# Variance of the Overhauser field of an unpolarised nuclear bath

## 1. Model and statement

One electron of spin 1/2 stays in a fixed orbital state and couples to $N$ nuclei, each of spin $I\ge 1/2$. A nucleus has $d=2I+1$ states. Spin operators are dimensionless, with $[I_x,I_y]=iI_z$ and its cyclic permutations. Operators of different spins commute. The hyperfine coupling is taken to be isotropic:

$$H=\hbar\sum_{k=1}^{N}A_k\,\mathbf S\cdot\mathbf I_k=\hbar\,\mathbf S\cdot\boldsymbol\Omega,\qquad \boldsymbol\Omega=\sum_{k=1}^{N}A_k\mathbf I_k. \tag{1}$$

The $A_k$ are real constants in rad/s, not all zero. The Heisenberg equation gives

$$\frac{d\mathbf S}{dt}=\frac{i}{\hbar}[H,\mathbf S]=\boldsymbol\Omega\times\mathbf S,$$

so $\boldsymbol\Omega$ is the operator of the electron's precession frequency. For a Zeeman term $g\mu_B\mathbf B\cdot\mathbf S$ with isotropic $g>0$, the equivalent **Overhauser field** is $\mathbf B_N=\hbar\boldsymbol\Omega/(g\mu_B)$.

Two premises fix the state $\rho$ of the bath.

- **Unpolarised:** each nucleus is in the maximally mixed state $\rho_k=\mathbb 1/d$.
- **Uncorrelated:** the bath state is the product $\rho=\rho_1\otimes\dots\otimes\rho_N$.

Averages are $\langle X\rangle=\mathrm{tr}(\rho X)$, and $a,b$ label Cartesian components.

**Result.** The component of $\boldsymbol\Omega$ along any direction has zero mean and variance

$$\boxed{\;\sigma^2=\frac{I(I+1)}{3}\sum_{k=1}^{N}A_k^2\;} \tag{2}$$

Each component of $\mathbf B_N$ then has standard deviation $\hbar\sigma/(g\mu_B)$.

## 2. Route 1: commutators and traces

The method is to obtain the first and second moments from the angular-momentum algebra, without choosing a basis.

**Step 1: first moments.** The trace of a commutator of finite matrices vanishes. Hence

$$\mathrm{tr}\,I_z=-i\,\mathrm{tr}\,[I_x,I_y]=0,$$

and likewise for $I_x$ and $I_y$. With $\rho_k=\mathbb 1/d$ this gives $\langle\mathbf I_k\rangle=0$, and so $\langle\boldsymbol\Omega\rangle=0$.

**Step 2: the diagonal second moments are equal.** The cyclic property of the trace gives, for any three matrices,

$$\mathrm{tr}\big([X,Y]Z\big)=\mathrm{tr}\big(X[Y,Z]\big). \tag{3}$$

Put $X=I_x$, $Y=I_y$, $Z=I_z$. The left side is $i\,\mathrm{tr}\,I_z^2$ and the right side is $i\,\mathrm{tr}\,I_x^2$. Cyclic permutation of the axes gives

$$\mathrm{tr}\,I_x^2=\mathrm{tr}\,I_y^2=\mathrm{tr}\,I_z^2.$$

**Step 3: the mixed second moments vanish.** Put $X=I_x$ and $Y=Z=I_y$ in (3). The right side is zero, so $\mathrm{tr}(I_zI_y)=0$. Cyclic permutation of the axes and $\mathrm{tr}(XY)=\mathrm{tr}(YX)$ cover the other mixed products.

**Step 4: normalisation.** For spin $I$ the Casimir operator is

$$I_x^2+I_y^2+I_z^2=I(I+1)\,\mathbb 1.$$

Its trace is $d\,I(I+1)$, and by step 2 each term contributes one third. Division by $d$ gives, for each nucleus,

$$\langle I_{k,a}I_{k,b}\rangle=\frac{I(I+1)}{3}\,\delta_{ab}. \tag{4}$$

**Step 5: different nuclei.** In a product state the trace factorises. For $k\ne l$, step 1 then gives

$$\langle I_{k,a}I_{l,b}\rangle=\langle I_{k,a}\rangle\langle I_{l,b}\rangle=0. \tag{5}$$

**Step 6: sum over the bath.** By (5), the terms with $k\neq l$ drop out of the double sum, and (4) fixes the rest:

$$\langle\Omega_a\Omega_b\rangle=\sum_{k,l}A_kA_l\langle I_{k,a}I_{l,b}\rangle=\delta_{ab}\,\frac{I(I+1)}{3}\sum_kA_k^2.$$

For a unit vector $\mathbf n$, contraction with $n_an_b$ gives $\langle(\mathbf n\cdot\boldsymbol\Omega)^2\rangle=\sigma^2$. The mean is zero, so this is the variance, and (2) is proved. The mean square length of the vector is $\langle\boldsymbol\Omega^2\rangle=3\sigma^2$.

## 3. Route 2: level counting and the precession signal

The method is to construct the whole probability distribution of one component and to read the variance from its characteristic function.

**Step 1: the distribution.** Choose any direction and call it $z$. The operators $I_{k,z}$ commute, and each has the eigenvalues $m_k=-I,-I+1,\dots,I$. A configuration $(m_1,\dots,m_N)$ is an eigenstate of $\Omega_z$ with eigenvalue

$$\omega=\sum_kA_km_k.$$

The bath state is $\mathbb 1/d^N$, so each of the $d^N$ configurations has probability $d^{-N}$, whichever direction was chosen.

**Step 2: the characteristic function.** Define $C(t)=\langle e^{i\Omega_zt}\rangle$. The exponential of a sum is a product, and the $m_k$ are summed independently:

$$C(t)=\prod_k\chi(A_kt),\qquad \chi(x)=\frac1d\sum_{m=-I}^{I}e^{imx}.$$

The sum is a geometric series of $d$ terms:

$$\chi(x)=\frac{e^{-iIx}}{d}\,\frac{e^{idx}-1}{e^{ix}-1}=\frac{\sin(dx/2)}{d\,\sin(x/2)}. \tag{6}$$

**Step 3: its meaning for the electron.** Add a static field along $z$ with electron Larmor frequency $\omega_0$. For this step take the secular Hamiltonian

$$H_{\rm sec}=\hbar(\omega_0+\Omega_z)S_z$$

as a premise, with the electron initially uncorrelated with the bath. This Hamiltonian conserves every $m_k$. In one configuration the mean of $S_+=S_x+iS_y$ acquires the factor $e^{i(\omega_0+\omega)t}$. The average over configurations is

$$\langle S_+(t)\rangle=\langle S_+(0)\rangle\,e^{i\omega_0t}\,C(t). \tag{7}$$

Thus $C(t)$ is the envelope of the averaged free-precession signal.

**Step 4: the logarithm.** Euler's product for the sine is

$$\frac{\sin y}{y}=\prod_{p=1}^{\infty}\left(1-\frac{y^2}{p^2\pi^2}\right).$$

For $|y|<\pi$, expand the logarithm of each factor and sum over $p$. With $\zeta$ the Riemann zeta function,

$$\ln\frac{\sin y}{y}=-\sum_{n=1}^{\infty}\frac{\zeta(2n)}{n}\left(\frac y\pi\right)^{2n}.$$

By (6), $\chi(x)$ is the value of $\sin y/y$ at $y=dx/2$ divided by its value at $y=x/2$. Therefore

$$\ln C(t)=-\sum_{n=1}^{\infty}\frac{\zeta(2n)}{n}\,(d^{2n}-1)\left(\frac{t}{2\pi}\right)^{2n}\sum_kA_k^{2n}. \tag{8}$$

The series converges for $u<1$, where $u=d\,A_{\max}|t|/(2\pi)$ and $A_{\max}=\max_k|A_k|$.

**Step 5: the cumulants.** The cumulants $\kappa_r$ are defined by

$$\ln C(t)=\sum_{r\ge1}\kappa_r\frac{(it)^r}{r!}.$$

Expanding $\ln\langle e^{i\omega t}\rangle$ to second order identifies $\kappa_1$ as the mean and $\kappa_2$ as the variance. Equation (8) has no odd powers, so the mean and all other odd cumulants vanish. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$, its first two terms give

$$\kappa_2=\frac{d^2-1}{12}\sum_kA_k^2,\qquad \kappa_4=-\frac{d^4-1}{120}\sum_kA_k^4. \tag{9}$$

Since $d^2-1=4I(I+1)$, the variance $\kappa_2$ equals $\sigma^2$. The direction $z$ was arbitrary, so (2) is proved a second time.

**Consequence: Gaussian decay, with a bound.** Write

$$C(t)=\exp\left[-\tfrac12\sigma^2t^2-\Delta(t)\right],$$

where $-\Delta$ collects the terms $n\ge2$ of (8). These terms all have the same sign. For $n\ge3$ and $d\ge2$,

$$\frac{\zeta(2n)}{n}\le\frac23\,\frac{\zeta(4)}{2},\qquad \frac{d^{2n}-1}{d^4-1}\le\frac{16}{15}\,d^{2n-4},\qquad \sum_kA_k^{2n}\le A_{\max}^{2n-4}\sum_kA_k^4.$$

Term $n$ is thus at most $u^{2n-4}$ times term 2 in magnitude. Summing the geometric series gives, for $u<1$,

$$\frac{|\kappa_4|t^4}{24}\le\Delta(t)\le\frac{|\kappa_4|t^4}{24\,(1-u^2)}. \tag{10}$$

From (9), $|\kappa_4|\le(d^2+1)A_{\max}^2\sigma^2/10$. At fixed $I$ and fixed $\sigma t$, both $u$ and $\Delta$ therefore tend to zero as $A_{\max}/\sigma\to0$. In that limit

$$C(t)\to e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma}. \tag{11}$$

How many nuclei does it take for the decay to look Gaussian? The figure compares (11) with the exact envelope $C(t)=\chi(At)^N$ for $N=1$, 2 and 8 nuclei of spin $I=9/2$, with equal couplings $A$ chosen to give the same $\sigma$ in each case. All curves start with the same curvature, fixed by the variance (2); a single nucleus then swings through zero, while eight nuclei already stay close to the Gaussian over the times shown.

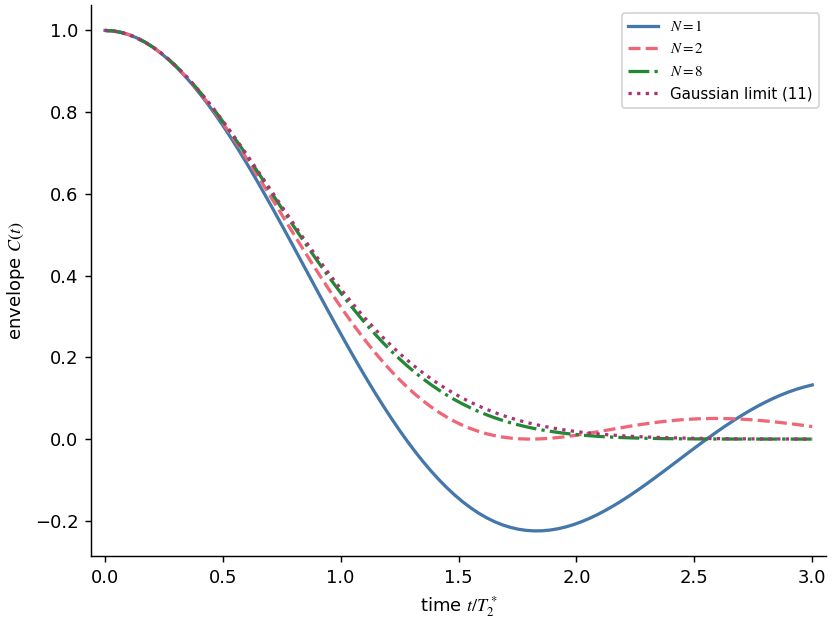

## 4. What each route assumes

Both routes use the linear form (1), fixed couplings and a common spin $I$. Neither needs large $N$, equal couplings or a Gaussian distribution to reach (2). They draw on different properties of the bath state.

| | Route 1 | Route 2 |
|---|---|---|
| Input about spin $I$ | commutators and Casimir operator | spectrum of one component |
| One nucleus | zero mean, isotropic second moments | equal populations along the chosen axis |
| Different nuclei | vanishing pair correlations | joint independence of all the $m_k$ |
| Output | covariance tensor of $\boldsymbol\Omega$ | full distribution of one component |

**Route 1 needs moments up to second order.** Its last step goes through for any state that has $\langle\mathbf I_k\rangle=0$ and satisfies (4) and (5). Correlations among three or more nuclei are left free.

As an example, take three spins 1/2 with equal coupling $A$, in an equal mixture of the four configurations with $m_1m_2m_3>0$. Every pair is maximally mixed, so route 1 gives $\sigma^2=\frac{3}{4}A^2$. Directly, $\Omega_z$ equals $\frac{3}{2}A$ with probability 1/4 and $-A/2$ with probability 3/4, which has this variance. The third cumulant is $\frac{3}{4}A^3$, whereas (8) would give zero. The premises of route 1 hold here and those of route 2 do not.

**Route 2 needs the joint populations along one axis.** Off-diagonal elements of $\rho$ in the basis of configurations do not enter $C(t)$. Route 2 gives (2) along each direction for which the population premise holds.

As an example, put $N$ spins 1/2 each in the state $I_x=+1/2$. The $m_k$ along $z$ are independent and equally likely, so $\Omega_z$ has variance $\sigma^2$. The state is an eigenstate of $\Omega_x$, whose variance is zero. Route 2 applies along $z$, while the zero-mean premise of route 1 fails.

The secular Hamiltonian is a further premise of (7), and hence of reading $T_2^*$ as the electron's dephasing time. It does not enter the cumulants (9).

**Zero mean polarisation is not sufficient for either route.** Put each nucleus independently in an equal mixture of $m=+I$ and $m=-I$. Then $\langle\mathbf I_k\rangle=0$ and $\langle I_z^2\rangle=I^2$. Axial symmetry and the Casimir operator give $\langle I_x^2\rangle=\langle I_y^2\rangle=I/2$. The variances are

$$\operatorname{Var}\Omega_z=\frac{3I}{I+1}\,\sigma^2,\qquad \operatorname{Var}\Omega_x=\operatorname{Var}\Omega_y=\frac{3}{2(I+1)}\,\sigma^2,$$

with $\sigma^2$ still denoting the expression (2). For $I=9/2$ the factors are 2.45 and 0.273. The three variances still add up to $3\sigma^2$.

**Strain enters through the populations.** Model uniaxial strain by a quadrupole term $\hbar\omega_QI_z^2$ on each nucleus. The state $\mathbb 1/d^N$ commutes with this term, so evolution under it leaves (2) unchanged.

In thermal equilibrium under this term alone, at temperature $T$, the weights are proportional to $e^{-\beta_Qm^2}$ with $\beta_Q=\hbar\omega_Q/(k_BT)$. The mean stays zero. To first order, $\langle m^2\rangle$ changes by $-\beta_Q(\langle m^4\rangle_0-\langle m^2\rangle_0^2)$, where the index 0 denotes equal weights. Equation (9) for one nucleus with unit coupling gives

$$\langle m^4\rangle_0-\langle m^2\rangle_0^2=\kappa_4+2\kappa_2^2=\frac{(d^2-1)(d^2-4)}{180}.$$

Division by $\langle m^2\rangle_0=(d^2-1)/12$ yields

$$\frac{\operatorname{Var}\Omega_z}{\sigma^2}=1-\frac{d^2-4}{15}\,\beta_Q+O(\beta_Q^2). \tag{12}$$

For $I=9/2$, a temperature of 0.1 K and an assumed $\omega_Q/2\pi$ of 10 kHz, the model's variance is lowered by a fraction 3.1 × 10⁻⁵.

**Maximally mixed single nuclei are not sufficient either.** Put two nuclei with equal couplings in their state of total spin zero. Each has the reduced state $\mathbb 1/d$. The operator $\boldsymbol\Omega=A(\mathbf I_1+\mathbf I_2)$ annihilates the pair state, so every variance vanishes. The pair correlations cancel the single-nucleus terms, and both (5) and the factorisation of $C(t)$ fail.

## 5. Sharing a fixed total coupling

Take all $A_k\ge0$ and define

$$A_{\rm tot}=\sum_kA_k,\qquad N_{\rm eff}=\frac{A_{\rm tot}^2}{\sum_kA_k^2}.$$

Equation (2) becomes

$$\sigma=\sqrt{\frac{I(I+1)}{3}}\;\frac{A_{\rm tot}}{\sqrt{N_{\rm eff}}}. \tag{13}$$

The Cauchy–Schwarz inequality gives $N_{\rm eff}\le N$, with equality for equal couplings $A_k=A_{\rm tot}/N$. Equal sharing therefore gives the smallest $\sigma$ at given $A_{\rm tot}$ and $N$.

At fixed $A_{\rm tot}$, the law $\sigma\propto1/\sqrt N$ holds when $N_{\rm eff}/N$ is constant. If instead one nucleus keeps a fixed fraction $q$ of the total, then $\sigma\ge qA_{\rm tot}\sqrt{I(I+1)/3}$ for every $N$.

## 6. Electron in a strained germanium dot

**Model.** Lattice sites have number density $n_0$. Each site independently holds a $^{73}$Ge nucleus with probability $f$, here 7.8 percent, and is otherwise spinless. With $I=9/2$, we have $d=10$, and $I(I+1)/3$ equals 8.25.

The electron occupies one orbital with a smooth envelope $\psi$, normalised by $\int|\psi|^2d^3r=1$. A nucleus at site $j$ is assigned the coupling

$$A_j=\frac{\mathcal A}{n_0}\,|\psi(\mathbf r_j)|^2.$$

Sums over sites are replaced by $n_0\int d^3r$, so $\mathcal A$ is the total coupling of a lattice with a spin on every site.

**Average over isotope placements.** An overbar denotes this average. For any positive integer $r$,

$$\overline{\sum_kA_k^r}=f\,n_0\left(\frac{\mathcal A}{n_0}\right)^r\int|\psi|^{2r}\,d^3r.$$

Define the volume $V=1/\int|\psi|^4d^3r$ and the number of nuclear spins in it, $N_*=fn_0V$. The case $r=1$ gives the mean total coupling $f\mathcal A$. The case $r=2$, inserted in (2), gives

$$\sigma_{\rm rms}^2\equiv\overline{\sigma^2}=\frac{I(I+1)}{3}\,\frac{f\mathcal A^2}{n_0V}=\frac{I(I+1)}{3}\,\frac{(f\mathcal A)^2}{N_*}. \tag{14}$$

Enlarging the dot at fixed $f$ keeps the mean total coupling fixed, so $\sigma_{\rm rms}\propto1/\sqrt{N_*}$. Lowering $f$ in a fixed dot reduces both $f\mathcal A$ and $N_*$, so $\sigma_{\rm rms}\propto\sqrt f$.

**Envelope.** Take a Gaussian of radius $\ell$ in the plane and the ground state of a hard-wall well of width $w$:

$$|\psi|^2=\frac{e^{-(x^2+y^2)/\ell^2}}{\pi\ell^2}\;\frac2w\cos^2\frac{\pi z}{w},\qquad |z|\le\frac w2.$$

In $\int|\psi|^4d^3r$ the plane contributes $1/(2\pi\ell^2)$ and the well $3/(2w)$. In $\int|\psi|^8d^3r$ they contribute $1/[4(\pi\ell^2)^3]$ and $35/(8w^3)$. Hence

$$V=\frac{4\pi}{3}\ell^2w,\qquad \eta\equiv V^3\int|\psi|^8d^3r=\frac{70}{27}.$$

The largest possible coupling, at the centre, is $\frac{8}{3}f\mathcal A/N_*$.

**Numbers.** The assumed parameters are a site density $n_0$ of 44 nm$^{-3}$, a coupling energy $\hbar\mathcal A$ of 0.005 meV, a well width of 10 nm, an isotropic $g$ of 2, and the three radii in the table. The results are those of this model. The field is $\hbar\sigma_{\rm rms}/(g\mu_B)$, and $T_2^*$ is (11) evaluated with $\sigma_{\rm rms}$.

| $\ell$ (nm) | $N_*$ | $\sigma_{\rm rms}/2\pi$ (MHz) | Field (mT) | $T_2^*$ (ns) |
|---|---|---|---|---|
| 10 | 1.44 × 10⁴ | 2.26 | 0.0807 | 99.6 |
| 20 | 5.75 × 10⁴ | 1.13 | 0.0404 | 199 |
| 40 | 2.30 × 10⁵ | 0.565 | 0.0202 | 399 |

Doubling the radius multiplies $N_*$ by four, halves $\sigma_{\rm rms}$ and doubles $T_2^*$.

**Spread between dots.** The occupation of a site has variance $f(1-f)$, and the sites are independent. Over placements, $\sum_kA_k^2$ therefore has variance $f(1-f)\sum_jA_j^4$, with $j$ running over all sites. The standard deviation of $\sigma^2$ divided by its mean is

$$\sqrt{\frac{(1-f)\,\eta}{N_*}}.$$

For the radius of 20 nm this is 0.64 percent.

**Departure from Gaussian decay.** Consider an idealised bath whose sums in (9) equal their placement averages, so that its $\sigma$ equals $\sigma_{\rm rms}$, and whose largest coupling is the central one. At $t=T_2^*$, where $t^4=4/\sigma_{\rm rms}^4$, the lower bound in (10) becomes

$$\frac{|\kappa_4|}{6\,\sigma_{\rm rms}^4}=\frac15\,\frac{d^2+1}{d^2-1}\,\frac{\eta}{N_*}.$$

For the same radius, the central coupling gives a value of $u$ of 0.0087. The upper bound on $\Delta(T_2^*)$ is then 9.2 × 10⁻⁶. Both factors in that bound grow with $t$, so for $0\le t\le T_2^*$ it also limits the relative departure of this idealised bath's $C(t)$ from $e^{-(t/T_2^*)^2}$.